# Peak response of the middle layer in a stacked-junction pixel

A stacked-junction pixel has three collecting layers, one beneath the other, each read out by its own junction. Depth $z$ is measured from the illuminated surface. The top layer occupies $0<z<z_1$, the middle layer $z_1<z<z_2$ and the bottom layer $z>z_2$, with $0<z_1<z_2$. The results below hold under four premises.

1. Monochromatic light enters at normal incidence and travels into a semi-infinite stack without reflection or scattering.
2. The absorption is matched: at a given photon energy all layers have the same absorption coefficient $\alpha>0$, and the Beer–Lambert law holds with this one coefficient at every depth.
3. Each absorbed photon creates one electron–hole pair.
4. Each pair delivers one elementary charge to the junction of the layer in which it was created, and none to the others.

The **internal efficiency** of a layer is the number of pairs it collects per photon that has entered at $z=0$. "Response" means this efficiency. A star marks a value at the peak of the middle layer's response.

## Problem 1. What each layer collects

Find the internal efficiencies $\eta_t$, $\eta$ and $\eta_b$ of the top, middle and bottom layers. Which of them has a maximum at a finite, nonzero $\alpha$?

**Solution.** If the entering photon flux is $\Phi_0$, the flux at depth $z$ is $\Phi_0e^{-\alpha z}$. By premise 3 the pair generation rate per volume equals the loss of flux per length:

$$G(z)=-\frac{d}{dz}\left(\Phi_0e^{-\alpha z}\right)=\alpha\Phi_0e^{-\alpha z}.$$

By premise 4 a layer collects the integral of $G$ over its own depth range. For the middle layer,

$$\eta(\alpha)=\int_{z_1}^{z_2}\alpha e^{-\alpha z}\,dz=e^{-\alpha z_1}-e^{-\alpha z_2}.\tag{1}$$

The same integral over the other two ranges gives

$$\eta_t=1-e^{-\alpha z_1},\qquad \eta_b=e^{-\alpha z_2},\tag{2}$$

so that $\eta_t+\eta+\eta_b=1$.

With increasing $\alpha$, $\eta_t$ rises and $\eta_b$ falls, both monotonically. The middle efficiency is positive, but it tends to zero at both ends: for $\alpha\to0$ the light passes through the layer, and for $\alpha\to\infty$ it is absorbed above it. The middle layer is therefore the one with a maximum at a finite, nonzero $\alpha$.

## Problem 2. Where the peak lies

Find the absorption coefficient $\alpha_*$ that maximises $\eta$, and show that the maximum is unique. Compare the absorption length $1/\alpha_*$ with the depths of the layer.

**Solution.** Differentiating (1) gives

$$\frac{d\eta}{d\alpha}=z_2e^{-\alpha z_2}-z_1e^{-\alpha z_1}=e^{-\alpha z_2}\left[z_2-z_1e^{\alpha(z_2-z_1)}\right].$$

The bracket equals $z_2-z_1>0$ at $\alpha=0$ and decreases strictly and without bound. It changes sign once, from positive to negative, so $\eta$ has a single maximum. There

$$z_1e^{-\alpha_*z_1}=z_2e^{-\alpha_*z_2},\tag{3}$$

and taking logarithms yields

$$\boxed{\alpha_*=\frac{\ln(z_2/z_1)}{z_2-z_1}}\tag{4}$$

For the comparison, define the geometric mean depth $z_g=\sqrt{z_1z_2}$ and the parameter $s=\tfrac12\ln(z_2/z_1)>0$. Then $z_1=z_ge^{-s}$ and $z_2=z_ge^{s}$, which gives

$$\frac1{\alpha_*}=z_g\frac{\sinh s}{s},\qquad \frac{z_1+z_2}{2}=z_g\cosh s.$$

Comparing the power series term by term shows that $s<\sinh s<s\cosh s$ for $s>0$. Hence

$$\sqrt{z_1z_2}<\frac1{\alpha_*}<\frac{z_1+z_2}{2}.\tag{5}$$

At the peak, the absorption length lies inside the middle layer and is shallower than its midpoint.

## Problem 3. How high the peak is

Express $\eta_*=\eta(\alpha_*)$ through the depth ratio $r=z_1/z_2$, where $0<r<1$. Find how it varies with $r$, and find its limits.

**Solution.** Multiplying (4) by each depth gives

$$\alpha_*z_1=-\frac{r\ln r}{1-r},\qquad \alpha_*z_2=-\frac{\ln r}{1-r}.$$

The fractions of the light that reach the two boundaries are therefore

$$e^{-\alpha_*z_1}=r^{r/(1-r)},\qquad e^{-\alpha_*z_2}=r^{1/(1-r)}=r\cdot r^{r/(1-r)},\tag{6}$$

where the last step uses $1/(1-r)=1+r/(1-r)$. Their difference is the peak efficiency:

$$\boxed{\eta_*=(1-r)\,r^{r/(1-r)}}\tag{7}$$

The factor $r^{r/(1-r)}$ is the fraction of the entering light that reaches the layer. The factor $1-r$ is the fraction of that light which the layer absorbs. Multiplying both depths by a common factor divides $\alpha_*$ by that factor and leaves $\eta_*$ unchanged.

To find the trend, differentiate $\ln\eta_*=\ln(1-r)+r\ln r/(1-r)$:

$$\frac{d\ln\eta_*}{dr}=-\frac1{1-r}+\frac{\ln r+1-r}{(1-r)^2}=\frac{\ln r}{(1-r)^2}<0.$$

The peak falls strictly as $r$ grows. For $r\to0$ the product $r\ln r$ vanishes and $\eta_*\to1$. For a thin layer, $r\to1$, the exponent $r\ln r/(1-r)$ tends to $-1$, so $\eta_*/(1-r)\to1/e$ and $\eta_*\to0$. Each peak efficiency between 0 and 1 thus belongs to one value of $r$.

## Problem 4. How sharp the peak is

Write the response as a function of $x=\alpha/\alpha_*$, and find its curvature at the peak on a logarithmic scale of $\alpha$.

**Solution.** Raising the two expressions in (6) to the power $x$ turns (1) into

$$\eta=r^{xr/(1-r)}-r^{x/(1-r)}.\tag{8}$$

The whole curve is fixed by $r$. Since it rises monotonically for $x<1$ and falls monotonically for $x>1$, it passes through $\eta_*/2$ at two points, $x_-<1<x_+$.

For the curvature, call the common value of the two sides of (3) $K$. At the peak,

$$\eta_*=K\left(\frac1{z_1}-\frac1{z_2}\right)=K\,\frac{z_2-z_1}{z_1z_2},$$

$$\frac{d^2\eta}{d\alpha^2}=z_1^2e^{-\alpha_*z_1}-z_2^2e^{-\alpha_*z_2}=-K(z_2-z_1)=-z_1z_2\,\eta_*.$$

Put $u=\ln x$. The first derivative vanishes at the peak, so there $d^2\eta/du^2=\alpha_*^2\,d^2\eta/d\alpha^2$, and

$$\frac{\eta}{\eta_*}=1-\frac{\kappa}{2}u^2+O(u^3),\qquad \kappa=\alpha_*^2z_1z_2=\frac{r(\ln r)^2}{(1-r)^2}=\left(\frac{s}{\sinh s}\right)^2.\tag{9}$$

Because $\sinh s>s$, the curvature obeys $\kappa<1$, and it tends to 1 for a thin layer. Thinning the layer at a fixed depth thus drives the peak height to zero while the relative curvature stays bounded.

## Problem 5. Sharing and cross-talk at the peak

At $\alpha=\alpha_*$, find what the other two layers collect. Then relax premise 4: let the dividing plane between two junctions lie a distance $\delta$ below its nominal depth, with $0<\delta<z_2-z_1$. Define the electrical cross-talk as the number of pairs, per entering photon, that reach a junction other than that of their nominal layer. Compare the cross-talk at the two boundaries.

**Solution.** With the nominal boundaries, (2) and (6) give

$$\eta_{t*}=1-r^{r/(1-r)},\qquad \eta_{b*}=r^{1/(1-r)}=\frac{r}{1-r}\,\eta_*.\tag{10}$$

These signals come from light absorbed in the outer layers, and they are present with no electrical cross-talk.

If the upper plane is displaced, the pairs created between $z_1$ and $z_1+\delta$ go to the top junction instead of the middle one. If the lower plane is displaced, those created between $z_2$ and $z_2+\delta$ go to the middle junction instead of the bottom one. Integrating $G/\Phi_0$ over each slice, with $\alpha$ kept at the nominal $\alpha_*$, gives

$$X_i=e^{-\alpha_*z_i}\left(1-e^{-\alpha_*\delta}\right),\qquad i=1,2.\tag{11}$$

By (3), $X_1/X_2=z_2/z_1=1/r$ for every allowed $\delta$. The same displacement misassigns $1/r$ times as much charge at the upper boundary as at the lower one.

## Problem 6. A strained silicon–germanium layer

A strained SiGe layer collects from $z_1=$ 0.5 µm to $z_2=$ 2 µm in a stack of matched absorption that satisfies the four premises.

(a) Find the position and height of its peak, and the shares of the other layers there.

(b) At fixed $z_1$, how deep must the layer reach to collect half of the entering photons at its peak?

(c) Find the cross-talk for an assumed displacement $\delta=$ 50 nm of either boundary.

(d) Take a model absorption law $\alpha=A(E-E_g)^2$ for photon energies $E>E_g$, with the assumed values $E_g=$ 1.0 eV and $A=$ 10000 cm⁻¹ eV⁻². Locate the peak and the half-maximum points in energy and vacuum wavelength. What changes if added strain lowers $E_g$ by an assumed 50 meV, with $A$ fixed and the stack still matched?

**Solution.**

(a) The depth ratio is $r=1/4$. Equation (4) gives $\alpha_*=$ 0.924 µm⁻¹, or 9240 cm⁻¹. The absorption length is 1.08 µm. As (5) requires, it lies between the geometric mean depth of 1 µm and the midpoint at 1.25 µm.

Equation (7) gives $\eta_*=\tfrac34\cdot4^{-1/3}=$ 0.472. By (10), the top layer then collects 0.370 and the bottom layer 0.157 of the entering photons. The middle layer has the largest share, but less than half. From (9), the curvature of its peak is $\kappa=$ 0.854.

These values follow from the two depths. Under the premises, germanium content and strain act through $\alpha(E)$, so they decide at which photon energy $\alpha_*$ is reached.

The middle layer's response forms a single broad peak between the falling curve of the bottom layer and the rising curve of the top layer. The figure shows the three efficiencies (1) and (2) on a logarithmic scale of $\alpha$, for $z_1=$ 0.5 µm and $z_2=$ 2 µm. The middle curve reaches $\eta_*=$ 0.472 at $\alpha_*$ and stays above half of that height from 0.202 to 2.86 µm⁻¹.

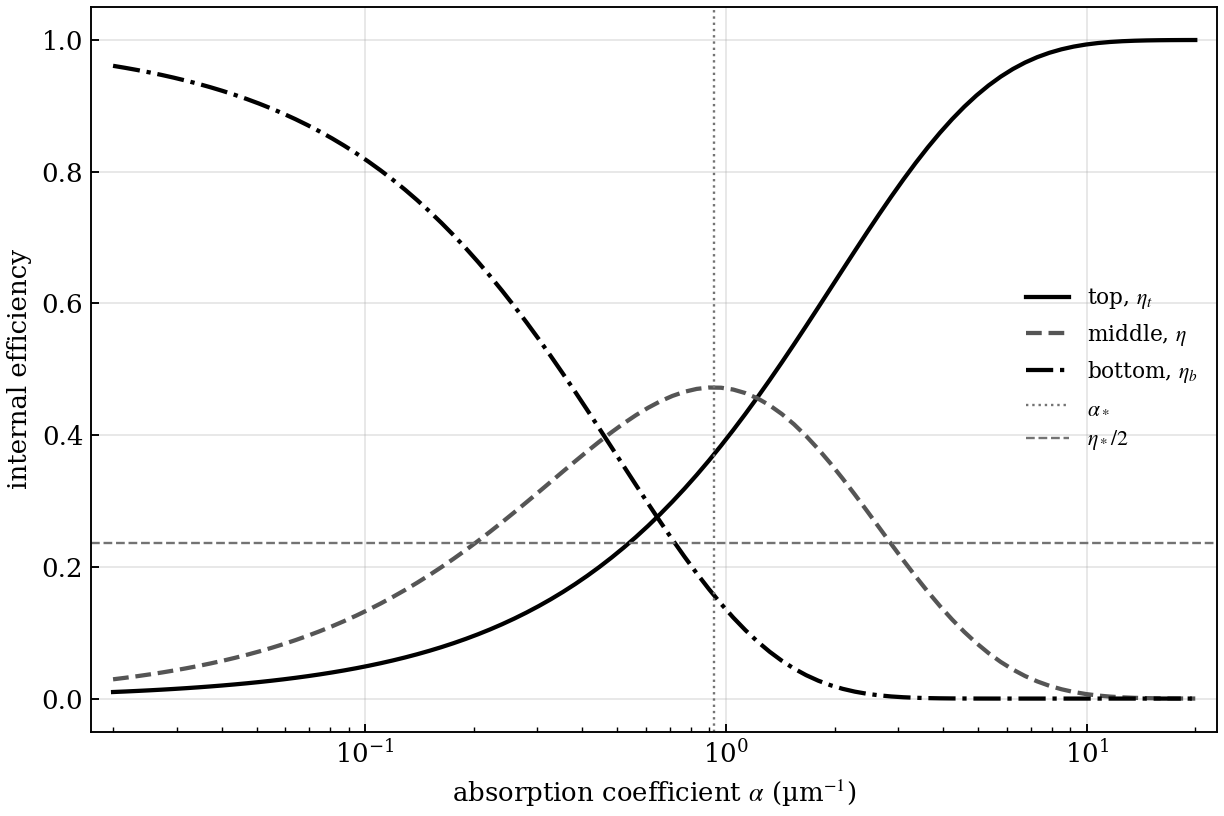

(b) Solving $(1-r)r^{r/(1-r)}=1/2$ numerically gives $r=$ 0.227. Since $\eta_*$ rises as $r$ falls, the layer must reach at least to $z_2=$ 2.20 µm. With that depth, (4) moves the peak to 0.871 µm⁻¹.

(c) For the original layer, (11) gives $X_1=$ 0.0284 at the upper boundary and $X_2=$ 0.00711 at the lower one. Their ratio is 4.

(d) The model $\alpha(E)$ increases strictly above $E_g$. Since $d\eta/dE=(d\eta/d\alpha)(d\alpha/dE)$, the response peaks where $\alpha(E)=\alpha_*$. Any point of the curve (8) maps to

$$E=E_g+\sqrt{\frac{x\,\alpha_*}{A}},\qquad \lambda=\frac{hc}{E},$$

where $h$ is Planck's constant and $c$ the speed of light. Setting (8) equal to $\eta_*/2$ at $r=1/4$ gives $x_-=$ 0.219 and $x_+=$ 3.09. The energies and wavelengths in the table rest on the assumed $A$ and $E_g$ and belong to the model alloy.

| Point | $\alpha$ (µm⁻¹) | $E$ (eV) | $\lambda$ (nm) | $\eta_t$ | $\eta$ | $\eta_b$ |
|---|---|---|---|---|---|---|
| Half maximum, $x_-$ | 0.202 | 1.45 | 855 | 0.096 | 0.236 | 0.668 |
| Peak | 0.924 | 1.96 | 632 | 0.370 | 0.472 | 0.157 |
| Half maximum, $x_+$ | 2.86 | 2.69 | 461 | 0.760 | 0.236 | 0.003 |

Lowering $E_g$ by 50 meV lowers each of the three energies by the same amount. The model's peak moves from 632 nm to 649 nm. It still occurs at $\alpha_*=$ 0.924 µm⁻¹, and its internal efficiency remains 0.472.